The Anderson–Bogoliubov phase mode from two Fermi points per axis

A neutral superfluid of paired fermions carries a wave in the phase of its pair field, with angular frequency ω = cq at small wave number q. We find c from a 2×2 matrix equation and then compare it with the general formula c² = n_s/(mκ). At each "Predict", write down an answer before reading on.

1. The model

Take uncharged fermions of mass m with two spin states, in d dimensions, at temperature T = 0. A contact attraction of strength g > 0 acts in the pairing channel and is treated in time-dependent mean-field theory, with no Hartree term. The pair field is Δ = Δ₀ exp(iθ), so θ is the phase of a pair and each fermion carries θ/2.

Replace the Fermi surface by two points on each axis, with velocities v = ±v_F along that axis: two points in one dimension, six in three. Near each point the energy, counted from the chemical potential μ, is ξ = ħv·k, with k measured from the point. The density of states ν (per volume, both spins together) is constant and shared equally among the points. A sum over states, Σ, means (ν/2)⟨∫dξ …⟩, where ⟨…⟩ averages over the points. The integral runs over |ξ| < Λ, and we let Λ → ∞ at fixed Δ₀. This is the weak-coupling limit.

Let u be the amplitude of a spin-up particle at one point and w that of a spin-down hole at the opposite point. They obey the Bogoliubov–de Gennes equations

iħ ∂u/∂t = −iħ v·∇u + Δ w,
iħ ∂w/∂t = +iħ v·∇w + Δ* u.   (1)

The pair field must reproduce itself:

Δ = g Σ u w*.   (2)

In the ground state θ = 0, and the sum runs over the normalised plane waves (u₀, w₀) of positive energy E = √(ξ² + Δ₀²). They have u₀w₀* = Δ₀/(2E), so (2) becomes the gap equation

1/g = (ν/2) ∫dξ/(2E).   (3)

2. Two points: a wave of any amplitude

Start with d = 1, where the two velocities are +s and −s with s = v_F.

Predict. Breaking a pair costs at least 2Δ₀. Will the speed of a phase wave depend on Δ₀?

Try a solution that differs from the ground state by phases alone:

u = exp(iα) u₀,   w = exp(iβ) w₀,   α − β = θ.

The condition α − β = θ makes the phase factors in the pairing terms of (1) match those of the other terms. What remains comes from the derivatives of α and β. At the point with velocity +s it vanishes if

∂α/∂t + s ∂α/∂x = 0,   ∂β/∂t − s ∂β/∂x = 0.

Thus α is a function of x − st and β a function of x + st, and

θ = f₁(x − st) + f₂(x + st),   (4)

with arbitrary smooth f₁ and f₂. At the point +s choose α = f₁ and β = −f₂. At the point −s the two conditions trade places, so choose α = f₂ and β = −f₁.

For every state we now have uw* = exp(iθ) u₀w₀*. The sum in (2) gives Δ₀ exp(iθ), which is the field we started with. Therefore (4) solves the model exactly, for any amplitude and wavelength. It is the general solution of the wave equation with speed v_F. The gap has dropped out.

3. Two points per axis

Predict. In three dimensions a plane wave meets six different velocities. Is there a direction in which the construction above still works?

Let θ depend on the coordinate x along a unit vector ê. The conditions on α and β then contain the projection v·ê in place of s. One function θ can serve all points if all projections have the same magnitude. This happens along the diagonal, ê = (1, …, 1)/√d, where each projection is ±v_F/√d. Solution (4) holds with s = v_F/√d, and so

ω = cq,   c = v_F/√d.   (5)

The factor 1/√d is the direction cosine between the wave and the velocities of the fermions.

4. The general statement

Consider a uniform, isotropic, neutral superfluid at T = 0 with gapped fermions. Let θ vary so slowly and smoothly that the fluid stays in local equilibrium. Removing the phase θ/2 from each fermion shifts the chemical potential and produces a flow:

δμ = −(ħ/2) ∂θ/∂t,   v_s = ħ∇θ/(2m).

Define the compressibility as κ = ∂n/∂μ, where n is the number of fermions per volume. Define the superfluid density n_s through the flow energy per volume, ½ m n_s v_s². The Lagrangian density is the pressure at the shifted chemical potential minus this flow energy. The pressure changes by n δμ + ½ κ δμ². Its first term is a total time derivative and does not enter the equation of motion.

Predict. Which numerical factor stands in front of the remaining terms?

Each has a factor 1/2 from the expansion and a factor 1/4 from the half phase:

L = (1/8) [κħ² (∂θ/∂t)² − (ħ² n_s/m) (∇θ)²].   (6)

The Euler–Lagrange equation is κ ∂²θ/∂t² = (n_s/m) ∇²θ. Hence

c² = n_s/(mκ).   (7)

Apply this to a clean, weakly coupled gas with a parabolic band and Fermi energy E_F = m v_F²/2. Take Δ₀ ≪ E_F and treat ν as constant near the Fermi surface, as in section 1. Up to an additive constant from the states far below that surface, the density is then (ν/2)∫(1 − ξ/E) dξ. Its derivative with respect to Δ₀ has an odd integrand and vanishes. Raising μ lowers every ξ, so

κ = (ν/2) ∫dξ Δ₀²/E³ = ν.

Since n is proportional to E_F to the power d/2, we have ν = dn/(m v_F²). A Galilean-invariant superfluid at T = 0 has n_s = n. Then (7) gives c² = v_F²/d, in agreement with (5).

5. Integrating out the fermions

Agreement of the speeds tests the ratio of the two coefficients in (6). To find each separately, return to the model and take a small phase wave θ of wave vector q, in any direction, with ħω < 2Δ₀.

To first order the pair field changes by iΔ₀θ. In the (u, w) space this is a perturbation −Δ₀θσ_y, with σ_y the Pauli matrix. It lifts a fermion from the negative branch at ξ₋ = ξ − ħv·q/2 to the positive branch at ξ₊ = ξ + ħv·q/2, at an energy cost E₊ + E₋. The squared matrix element of σ_y is the coherence factor

M² = ½ [1 + (ξ₊ξ₋ + Δ₀²)/(E₊E₋)].

The cross term with a change of the amplitude of Δ is proportional to ξ₊/E₊ + ξ₋/E₋. This is odd in ξ and integrates to zero, so the phase can be treated alone. Second-order perturbation theory, together with the mean-field energy |Δ|²/g, gives

L = (χ − 1/g) Δ₀²θ²,
χ = (ν/2) ⟨∫dξ M² (E₊ + E₋)/[(E₊ + E₋)² − ħ²ω²]⟩,   (8)

where L and θ² are averaged over space and time.

Predict. What is χ at q = 0 and ω = 0?

There M² = 1 and the integrand is 1/(2E), so χ = 1/g by (3). A uniform change of phase costs nothing.

For other q and ω, substitute ξ± = Δ₀ sinh(φ ± η), so that E± = Δ₀ cosh(φ ± η). At fixed q the addition formulas give

(E₊ + E₋)² − (ħv·q)² = 4Δ₀² cosh²φ,
M² (E₊ + E₋) dξ = 2Δ₀² cosh²φ dφ.

The integrand of χ becomes cosh²φ dφ/[2(cosh²φ − y)], with

y = ħ² [ω² − (v·q)²]/(4Δ₀²).

The integrand of (3) becomes dφ/2, and the limits of the two integrals coincide as Λ → ∞. Subtracting,

L = (νΔ₀²/2) ⟨G(y)⟩ θ²,   G(y) = ∫dφ y/[2(cosh²φ − y)],   (9)

with φ running over the whole real line. The substitution z = tanh φ gives the closed forms

G = √y arcsin(√y)/√(1 − y)   for 0 ≤ y < 1,
G = −√(−y) arsinh(√(−y))/√(1 − y)   for y < 0.

Both have the expansion G = y + (2/3)y² + …. The mode frequency solves

⟨G(y)⟩ = 0.   (10)

Along the diagonal all points share one value of y, and the root y = 0 reproduces (5).

Predict. Does a long wave along an axis travel at a different speed?

For ħω and ħv_F q much smaller than 2Δ₀, keep G = y. The average ⟨(v·q)²⟩ equals v_F²q²/d in every direction, because the squared components of q add up to q². Equation (9) becomes

L = (νħ²/8) [ω² − v_F²q²/d] θ².

This is (6) with κ = ν and n_s/m = νv_F²/d. The long-wave speed is the same in all directions. With ν = dn/(m v_F²), the model returns n_s = n.

A spherical Fermi surface is described by (9) with ⟨…⟩ taken over the sphere. It has the same ⟨(v·q)²⟩ and therefore the same action at long wavelength.

6. Where six points and a sphere differ

Set d = 3 and X = ħv_F q/(2Δ₀), and let ψ be the angle between v and q. Keeping the y² term in (10) gives

ω = cq [1 − V X² + …],   V = ⟨cos⁴ψ⟩ − ⟨cos²ψ⟩².   (11)

Predict. Order the three cases by the size of the correction: six points with q along the diagonal, six points with q along an axis, and the sphere.

Along the diagonal V = 0. Along an axis two of the six points have cos²ψ = 1 and four have cos²ψ = 0, so V = 1/3 − 1/9 = 2/9. On the sphere V = 1/5 − 1/9 = 4/45, which lies between the other two.

The plot below shows ω/(cq) against X from the roots of (10) for the three cases in d = 3, together with the expansion (11) for the axis and the sphere. All three start from the same speed c at long wavelength, but only the wave along the diagonal keeps it as X grows, and the sphere stays between the other two throughout. The expansion follows the roots at small X and overestimates the drop as X approaches 1.

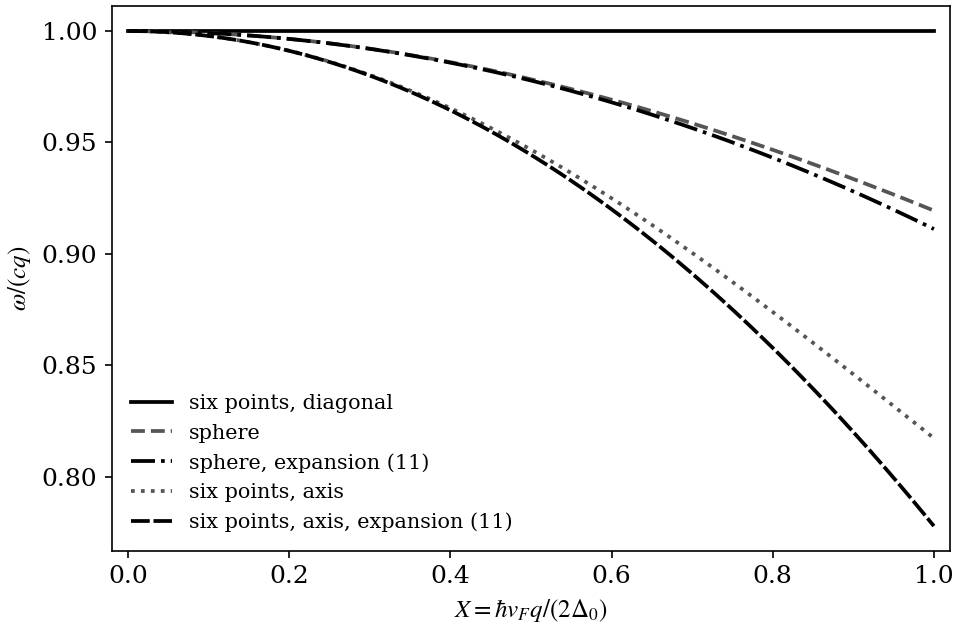

7. Numbers for a model ⁴⁰K gas

Take a uniform gas with two equally populated spin states, m = 39.964 amu and n = 10¹³ cm⁻³. Then

k_F = (3π²n)^(1/3) = 6.67 × 10⁴ cm⁻¹,
v_F = ħk_F/m = 10.6 mm/s,
E_F/h = 5.62 kHz.

Assume that a Feshbach resonance sets the scattering length to a = −50 nm, so that k_F|a| = 0.333. For the model's gap we adopt the weak-coupling mean-field BCS formula

Δ₀ = 8 E_F exp[−2 − π/(2k_F|a|)],

which gives Δ₀/h = 54.6 Hz, or Δ₀/E_F = 0.00972. The speed of the model's phase mode is

c = v_F/√3 = 6.12 mm/s.

The last three columns of the table give ω/(cq) from the roots of (10).

X | wavelength (mm) | cq/2π (Hz) | diagonal | axis | sphere
0.2 | 0.485 | 12.6 | 1 | 0.9912 | 0.9965
0.5 | 0.194 | 31.5 | 1 | 0.9468 | 0.9784
0.8 | 0.121 | 50.4 | 1 | 0.8739 | 0.9467

Within the model, a change of a leaves c unchanged. It changes Δ₀, and with it the wavelength that belongs to each X.

8. Changing the stiffness: disorder

Give the gas with the spherical Fermi surface a static, spin-independent random potential. Let it scatter isotropically with mean free time τ, in the Born approximation, with k_F v_F τ ≫ 1. The diffusion constant is D = v_F²τ/d.

Predict. Which of κ and n_s will change?

Under these premises ν is unchanged, and by Anderson's theorem so is Δ₀. Hence κ = ν still holds. For n_s we use the Abrikosov–Gor'kov formula, valid under the same premises at T = 0:

n_s/n = ∫ dε Δ₀²/[(ε² + Δ₀²)(√(ε² + Δ₀²) + ħ/(2τ))],

with ε running from 0 to ∞. Put ε = Δ₀ sinh φ and γ = ħ/(2τΔ₀). The integrand becomes 1/[cosh φ (cosh φ + γ)], and partial fractions give, for γ > 1,

n_s/n = (1/γ) [π/2 − arcosh(γ)/√(γ² − 1)].   (12)

In the dirty limit γ → ∞ the bracket tends to π/2, so n_s/n tends to πΔ₀τ/ħ. Equation (7) reads c² = (v_F²/d)(n_s/n), and in this limit

c² = πΔ₀D/ħ.   (13)

For the gas of section 7, assume k_F v_F τ = 10. Then τ = 0.142 ms, D = 0.00530 mm²/s and γ = 10.3. Equation (12) gives n_s/n = 0.124 and c = 2.15 mm/s. The limiting form (13) gives 2.39 mm/s, which is larger because it omits the subtracted term in (12).

9. Changing the compressibility: the resonance

Remove the disorder and tune to 1/a = 0, with an interaction of zero range and d = 3. The derivation of (7) did not use weak coupling, so (7) still applies, with n_s = n. The particle spacing is now the sole length, and dimensional analysis gives μ = bE_F with a constant b. Here E_F and v_F keep their free-gas values at density n.

Predict. How does c depend on b?

Since μ is proportional to n^(2/3), we have κ = 3n/(2μ) = ν/b. Equation (7) gives

c = v_F √(b/3).

With an assumed b = 0.4, the model gas at resonance has c = 3.87 mm/s. This is the six-point result (5) multiplied by √b = 0.632, because the stiffness n/m is the same and the compressibility has been divided by b.